GAUSSIAN COUNTERCHARGE DECOUPLING

Conventions

A charge density ρ(r) is repeated on a simple cubic lattice of period L and cell volume V = L³. The lattice vectors are R = Ln and the reciprocal vectors are G = 2πn/L, where n runs over the integer triples. Integrals run over all space, and the Fourier transform is ρ̃(G) = ∫ρ(r) exp(−iG·r) d³r. In r², G², 1/r and the like, a vector stands for its length.

Formulas are in Gaussian units, with charges counted in units of e and electrons negative. With lengths in ångström, an energy is converted by the factor e²/(4πε₀) = 14.3996 eV Å, and a potential by the same number in V Å.

The isolated potential φ_iso is formed with the kernel 1/r. The periodic potential φ_per is formed with the kernel

v(r) = (4π/V) Σ_{G≠0} exp(iG·r)/G².  (1)

Leaving out G = 0 adds a uniform neutralising background and sets the cell average of the potential to zero. In each case the energy is E = ½∫ρφ d³r, and the same fixed density is used in both. With w(r) = v(r) − 1/r, the image potential and the image energy are

Δφ[ρ](r) = φ_per − φ_iso = ∫w(r − u) ρ(u) d³u,
ΔE[ρ] = E_per − E_iso = ½∫ρ(r) Δφ[ρ](r) d³r.  (2)

Point charges are allowed. Their infinite self-energy is dropped from both energies, and (2) remains finite.

A density is called confined if it vanishes outside a ball r ≤ a with a < L/2. Its charge is q = ∫ρ d³r, its multipole moments are ∫ρ r^l Y_lm d³r with Y_lm the spherical harmonics, and its second moment is Q = ∫ρ r² d³r. Since r² is not a harmonic function, Q is not one of the multipole moments. The unit Gaussian of width s is

g_s(r) = exp(−r²/s²)/(π^(3/2) s³).  (3)

Result

(a) Two confined densities with equal multipole moments and equal second moments have equal image energies.

(b) A Gaussian of charge q has the image energy

ΔE[q g_s] = −αq²/(2L) + πq²s²/L³ − T,  (4)

T = (q²/2) Σ_{R≠0} erfc(|R|/(s√2))/|R|,  (5)

where α = 2.837297 is the Madelung constant of the simple cubic lattice in a uniform background.

(c) Let ρ be confined and spherical about the origin. Adding the countercharge −q g_s leaves the neutral remainder ρ′ = ρ − q g_s, whose second moment is Q′ = Q − 3qs²/2. Inside the ball, the periodic potential of this remainder exceeds its isolated potential by the constant 2πQ′/(3L³), plus erfc terms from the tails of the neighbouring Gaussians. The energy of the density decoupled from its images is

E_iso[ρ] = E_per[ρ] − ΔE[q g_s] − 2πqQ′/(3L³) − T.  (6)

The image energy of ρ therefore equals that of its Gaussian model, apart from T, if qQ′ = 0. Problems 1 to 6 prove these statements and extend (c) to several Gaussians. Problems 7 and 8 apply them to a model Al³⁺ ion.

Problem 1. Gaussians in open space

Show that g_s has the transform exp(−G²s²/4), the second moment 3s²/2 and the potential

φ_iso[g_s](r) = erf(r/s)/r.  (7)

Show that, with either kernel, unit Gaussians of widths s and t whose centres are separated by d have an interaction energy equal to the potential of g_σ at d, where σ² = s² + t². Deduce that

E_iso[q g_s] = q²/(s√(2π)).  (8)

Solution. The function g_s is a product of three normalised one-dimensional Gaussians, each of variance s²/2. Their variances add to 3s²/2, and their transforms multiply to exp(−G²s²/4).

For a spherical function, ∇²φ = (1/r) d²(rφ)/dr². Applied to (7), this gives

∇²φ = −[4/(√π s³)] exp(−r²/s²) = −4πg_s.

The function (7) is also regular at the origin and vanishes at infinity, so it is the isolated potential.

The interaction energy of the two Gaussians is the kernel convolved with g_s and g_t and evaluated at d. The convolution of g_s with g_t has the transform exp[−G²(s² + t²)/4], so it is g_σ. In open space the interaction is thus erf(d/σ)/d, which tends to 2/(√π σ) as d → 0. The self-energy is q²/2 times this limit with σ = s√2, which is (8).

Problem 2. The periodic kernel near a lattice site

Show that for every σ > 0

v(r) = Σ_R erfc(|r − R|/σ)/|r − R| + (4π/V) Σ_{G≠0} exp(−G²σ²/4) exp(iG·r)/G² − πσ²/V.  (9)

Deduce that w(0) = −α/L, with

α = 3 − Σ_{n≠0} [erfc(√π |n|)/|n| + exp(−πn²)/(πn²)],  (10)

and that for r < L

w(r) = −α/L + 2πr²/(3L³) + h(r),  (11)

where h is harmonic and h(0) = 0.

Solution. Write erfc(r/σ)/r = 1/r − erf(r/σ)/r. By Problem 1 this function has the transform 4π[1 − exp(−G²σ²/4)]/G², which tends to πσ² as G → 0. By the Poisson summation formula, the first sum in (9) is a Fourier series whose coefficients are these values divided by V. For G ≠ 0 the second sum completes each coefficient to 4π/(VG²). For G = 0 the last term cancels the coefficient πσ²/V. What remains is the series (1).

Now subtract 1/r and let r → 0. The term R = 0 becomes −erf(r/σ)/r, with the limit −2/(√π σ). Hence

w(0) = Σ_{R≠0} erfc(|R|/σ)/|R| + (4π/V) Σ_{G≠0} exp(−G²σ²/4)/G² − 2/(√π σ) − πσ²/V.

Choose σ = L/√π. The last two terms become −2/L and −1/L, and the two sums become 1/L times the sum in (10). The shells n² = 1, 2, 3, 4, 5, 6 contain 6, 12, 8, 6, 24, 24 vectors, and summing them gives α = 2.837297.

By (1), ∇²v = −4π Σ_R δ(r − R) + 4π/V. Subtracting 1/r removes the source at the origin, and the other sources lie at distances of L or more. Therefore ∇²w = 4π/V for r < L. The function 2πr²/(3L³) has the same Laplacian, so the difference of the two is harmonic. Separating its value at the origin gives (11).

Problem 3. The image energy of a Gaussian

Define the tail sum

τ(r, σ) = Σ_{R≠0} erfc(|r − R|/σ)/|r − R|.  (12)

Show that

Δφ[g_σ](r) = w(r) + πσ²/V − τ(r, σ),  (13)

and prove (4) and (5). Show also that, with y = L/σ,

6 erfc(y)/L ≤ τ(0, σ) ≤ B(y) erfc(y)/L,  (14)

where B(y) = Σ_{n≠0} exp[−(n² − 1)y²] = 6 + 12 exp(−y²) + 8 exp(−2y²) + … .

Solution. The second sum in (9), with its prefactor, is the periodic potential of g_σ. Solving (9) for it gives

φ_per[g_σ](r) = v(r) + πσ²/V − erfc(r/σ)/r − τ(r, σ).

Subtract the isolated potential erf(r/σ)/r. Since erf + erfc = 1, the two terms centred on the origin combine to −1/r, which turns v into w. This proves (13).

By Problem 1, the image energy of q g_s is q²/2 times (13) at r = 0 with σ = s√2:

ΔE[q g_s] = (q²/2)[−α/L + 2πs²/V − τ(0, s√2)].

This is (4), with T = (q²/2) τ(0, s√2) as in (5).

All terms of τ are positive, so keeping the six nearest sites gives the lower bound in (14). For the upper bound, use

exp(y²) erfc(y) = (2/√π) ∫₀^∞ exp(−z² − 2yz) dz,

which decreases as y grows. For |n| ≥ 1 it follows that erfc(|n|y) ≤ erfc(y) exp[−(n² − 1)y²]. Summing this inequality, with 1/|n| ≤ 1, gives the upper bound. The function B decreases towards 6 as y grows. The nearest-site value

T₀ = 3q² erfc(L/(s√2))/L

thus satisfies T₀ ≤ T ≤ T₀B/6, with B taken at y = L/(s√2).

Problem 4. Which moments enter

Let ρ₁ and ρ₂ be confined to the same ball and have the same multipole moments, and hence the same charge q. Let their second moments be Q₁ and Q₂. Show that

Δφ[ρ₁](r) − Δφ[ρ₂](r) = 2π(Q₁ − Q₂)/(3L³) for r ≤ a,  (15)

ΔE[ρ₁] − ΔE[ρ₂] = 2πq(Q₁ − Q₂)/(3L³).  (16)

Deduce that a confined spherical density has

ΔE[ρ] = −αq²/(2L) + 2πqQ/(3L³).  (17)

Solution. Put D = ρ₁ − ρ₂. All multipole moments of D vanish, including its charge and its dipole moment. Two points r and u of the ball are at most 2a < L apart, so (11) applies to w(r − u):

Δφ[D](r) = ∫D(u) [−α/L + 2π(r² − 2r·u + u²)/(3L³) + h(r − u)] d³u.

The constant and the term in r² multiply the charge of D, and the term in r·u multiplies its dipole moment. All three vanish. The term in u² gives 2π(Q₁ − Q₂)/(3L³).

For fixed r in the ball, h(r − u) is harmonic in u for u < L − a, and L − a > a. It therefore has an expansion in the solid harmonics u^l Y_lm that converges uniformly on u ≤ a. Each term integrates against D to a multipole moment of D, which is zero. This proves (15).

The kernel w is even, so the cross terms cancel in the expression

ΔE[ρ₁] − ΔE[ρ₂] = ½∫(ρ₁ + ρ₂) Δφ[D] d³r.

The potential Δφ[D] is constant on the ball, and ρ₁ + ρ₂ has the charge 2q. This gives (16), and the case Q₁ = Q₂ is statement (a).

A spherical density has the same multipole moments as a point charge q at its centre. The point charge has zero second moment and the image energy q²w(0)/2 = −αq²/(2L). Equation (16) then gives (17).

For a spherical D the constant in (15) can also be traced to the zero of potential. By Gauss's law, the isolated potential of D vanishes outside the ball. Its periodic repetition solves the periodic Poisson equation and is unchanged inside the ball. Green's identity gives

6∫φ_iso[D] d³r = ∫r² ∇²φ_iso[D] d³r = −4π(Q₁ − Q₂),

so the repeated potential has the cell average −2π(Q₁ − Q₂)/(3L³). The convention (1) removes this average, and so raises the potential by the amount (15).

Problem 5. Decoupling with a Gaussian model

Let ρ be confined. Take a model density

M(r) = Σᵢ qᵢ g_sᵢ(r − rᵢ),

with its centres rᵢ in the ball and with the same multipole moments as ρ. This premise is met, for example, if ρ is a sum of spherical parts and the Gaussians on each centre carry the charge of the part centred there. Let Q′ be the second moment of the remainder ρ′ = ρ − M. Show that

Δφ[ρ′](r) = 2πQ′/(3L³) + Σᵢ qᵢ τ(r − rᵢ, sᵢ) for r ≤ a,  (18)

ΔE[ρ] = ΔE[M] + 2πqQ′/(3L³) + T_M,  (19)

where

T_M = ½ Σᵢ Σⱼ qᵢqⱼ τ(rᵢ − rⱼ, σᵢⱼ), with σᵢⱼ² = sᵢ² + sⱼ².  (20)

Deduce statement (c), and express the isolated potential of ρ through the periodic potential of ρ′.

Solution. A Gaussian is not confined, so Problem 4 cannot be applied to M itself. Introduce the set P of point charges qᵢ at the positions rᵢ, which is confined. By the mean-value theorem for harmonic functions, a spherical Gaussian has the same multipole moments as a point charge at its centre. Thus ρ, M and P share all their multipole moments. By Problem 1, the second moments of M and P are related by

Q_M = Q_P + (3/2) Σᵢ qᵢsᵢ².

First compare ρ with P. Equations (15) and (16) give

Δφ[ρ] = Δφ[P] + 2π(Q − Q_P)/(3L³),
ΔE[ρ] = ΔE[P] + 2πq(Q − Q_P)/(3L³).

Next compare M with P. Applying (13) to each Gaussian gives

Δφ[M] = Δφ[P] + (π/V) Σᵢ qᵢsᵢ² − Σᵢ qᵢ τ(r − rᵢ, sᵢ).

Applying it to each pair of Gaussians, with the combined width σᵢⱼ, gives

ΔE[M] = ½ Σᵢ Σⱼ qᵢqⱼ [w(rᵢ − rⱼ) + π(sᵢ² + sⱼ²)/V] − T_M
= ΔE[P] + (πq/V) Σᵢ qᵢsᵢ² − T_M.

In both expressions, (π/V) Σᵢ qᵢsᵢ² equals 2π(Q_M − Q_P)/(3L³). Subtract them from the corresponding expressions for ρ. Every reference to P cancels, and Q − Q_M = Q′, which proves (18) and (19).

For a spherical ρ and one Gaussian at the origin, Q′ = Q − 3qs²/2 and T_M = T. Equation (18) is then the potential shift of statement (c), and (19) rearranges to (6). The term 2πqQ′/(3L³) is the energy of the charge q in the constant potential 2πQ′/(3L³).

Finally, φ_iso[ρ] = φ_iso[M] + φ_per[ρ′] − Δφ[ρ′]. With (7) and (18), the potential for open boundaries at r ≤ a is

φ_iso[ρ](r) = φ_per[ρ′](r) + Σᵢ qᵢ erf(|r − rᵢ|/sᵢ)/|r − rᵢ| − 2πQ′/(3L³) − Σᵢ qᵢ τ(r − rᵢ, sᵢ).  (21)

Problem 6. The choice of width

Let ρ be confined and spherical, with q ≠ 0. Show that (6) is independent of s, and find the error made by leaving out its term in Q′. Show that one Gaussian can make Q′ vanish if and only if Q/q > 0, whereas two concentric Gaussians of different widths can do so for any Q.

Solution. By (4), ΔE[q g_s] + T depends on s through the term πq²s²/V. The remainder term is

2πqQ′/(3L³) = 2πqQ/(3L³) − πq²s²/V.

The width cancels in the sum, which reproduces (17). If the remainder term is left out, the image energy is overestimated by

ΔE[q g_s] + T − ΔE[ρ] = (πq²/V)[s² − 2Q/(3q)].  (22)

At fixed width this error falls as L⁻³. It vanishes for s² = 2Q/(3q), which has a positive solution s if and only if Q/q > 0.

For two Gaussians with widths s₁ ≠ s₂, matching the charge and the second moment requires

q₁ + q₂ = q, (3/2)(q₁s₁² + q₂s₂²) = Q.

These equations are linear in the charges and have the solution

q₂ = (2Q/3 − qs₁²)/(s₂² − s₁²), q₁ = q − q₂.  (23)

With these charges Q′ = 0, and (19) reduces to ΔE[ρ] = ΔE[M] + T_M.

Problem 7. A model Al³⁺ ion with two countercharge widths

Represent Al³⁺ by a point nucleus of charge Z = 13 and N = 10 electrons, so that q = 3. For the electrons assume the model number density

f(r) = [105N/(32πa³)] (1 − r²/a²)² for r ≤ a,  (24)

with f = 0 outside and an assumed radius a = 0.6 Å. Every number below that involves the second moment belongs to this model. The cell has L = 10 Å. Find the image energy with a countercharge of width s₁ = 0.5 Å, with one of width s₂ = 1.5 Å, and with the two widths combined.

Solution. The ion is spherical, and it is confined because a < L/2. With x = r/a, the two integrals needed are

∫₀¹ x²(1 − x²)² dx = 8/105, ∫₀¹ x⁴(1 − x²)² dx = 8/315.

The first shows that (24) holds N electrons. Their ratio gives the mean square radius a²/3. The nucleus contributes nothing to the second moment, so

Q = −Na²/3 = −1.20 e Å².

The point-charge term is −αq²/(2L) = -18.3852 eV, and the second-moment term is 2πqQ/(3L³) = -0.1086 eV. By (17) the image energy is ΔE[ρ] = -18.4938 eV.

The countercharge route uses (4), (18) and (19) and gives the following values. The tail T is evaluated as T₀. By (14) it exceeds T₀ by a fraction of at most 4.5 × 10⁻¹⁰ for either width.

Quantity | s = 0.5 Å | s = 1.5 Å
πq²s²/V (eV) | 0.1018 | 0.9161
T (eV) | 2.1 × 10⁻⁸⁷ | 1.0 × 10⁻⁹
ΔE[q g_s] (eV) | -18.2834 | -17.4692
Q′ (e Å²) | -2.325 | -11.325
Potential shift 2πQ′/(3L³) (V) | -0.0701 | -0.3415
Remainder term 2πqQ′/(3L³) (eV) | -0.2104 | -1.0246
ΔE[ρ] from (19) (eV) | -18.4938 | -18.4938

The image energies of the two Gaussians differ by 0.8143 eV. The remainder terms differ by the opposite amount, and both columns end at the value given by (17). In the potential (21), leaving out the constant would put the result too low by 0.0701 V for the narrow countercharge and by 0.342 V for the wide one.

The ion has q > 0 and Q < 0, because its positive charge sits at the origin and its negative charge is spread out. By Problem 6, no single Gaussian of charge q reproduces its second moment, and the error (22) is positive for every width.

The two widths together do reproduce it. Equation (23) gives q₁ = 3.775 on the narrow Gaussian and q₂ = −0.775 on the wide one. The remainder then has Q′ = 0, so the constant in (18) vanishes. The tail (20), summed over the nearest sites, is T_M = 6.8 × 10⁻¹¹ eV. The image energy of this Gaussian model is

ΔE[M] = −αq²/(2L) + (πq/V)(q₁s₁² + q₂s₂²) − T_M = -18.4938 eV,

which is that of the ion to within T_M.

Problem 8. The cell size needed for the Al³⁺ model

For the ion of Problem 7 and each single countercharge, find the period above which the tail in (6) is smaller than η = 1 meV. Find also the period above which the remainder term is smaller than η.

Solution. The nearest-site tail T₀ decreases as L grows, so the first period L_T is the root of

3q² erfc(L_T/(s√2))/L_T = η.

This gives L_T = 2.27 Å for s = 0.5 Å and L_T = 6.46 Å for s = 1.5 Å. Both periods exceed 2a, so the ion is confined in both cells. At these periods, (14) limits the further sites to a fraction of at most 1.9 × 10⁻⁴ of T₀.

Setting the magnitude of the remainder term equal to η gives the second period,

L_Q = [2π|qQ′|/(3η)]^(1/3).

It is 59.5 Å for s = 0.5 Å and 101 Å for s = 1.5 Å, in each case more than ten times L_T.

A wide band of cell sizes, in which the tail is smaller than η but the remainder term is not, separates the two periods when they are plotted against the width s for the model ion at η = 1 meV. Both periods grow with s, but L_T falls almost in proportion to s as the Gaussian narrows, whereas L_Q levels off because Q′ tends to the ion's own second moment Q. The period 10 Å lies below L_Q for every width, and above L_T for widths up to about 2.4 Å.

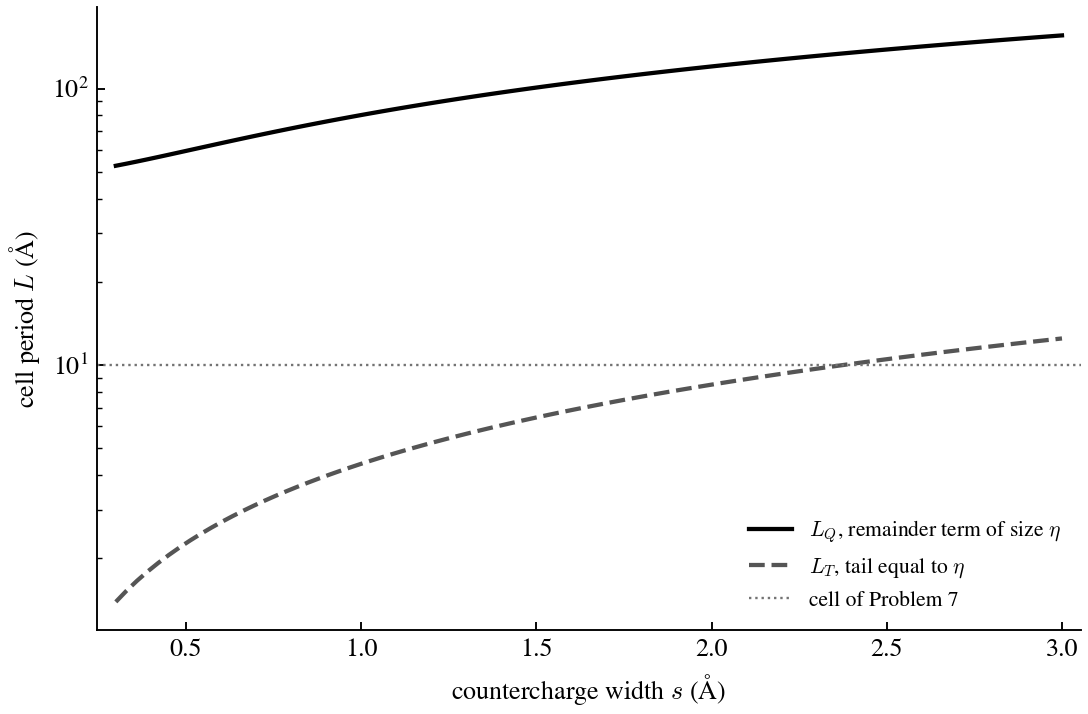

The cell of period 10 Å lies between L_T and L_Q for both widths. At the tolerance η, the tail may therefore be dropped from (6), while the remainder term has to be kept. With that term included, either countercharge gives the same decoupled energy for the model ion:

E_iso = E_per + 18.4938 eV.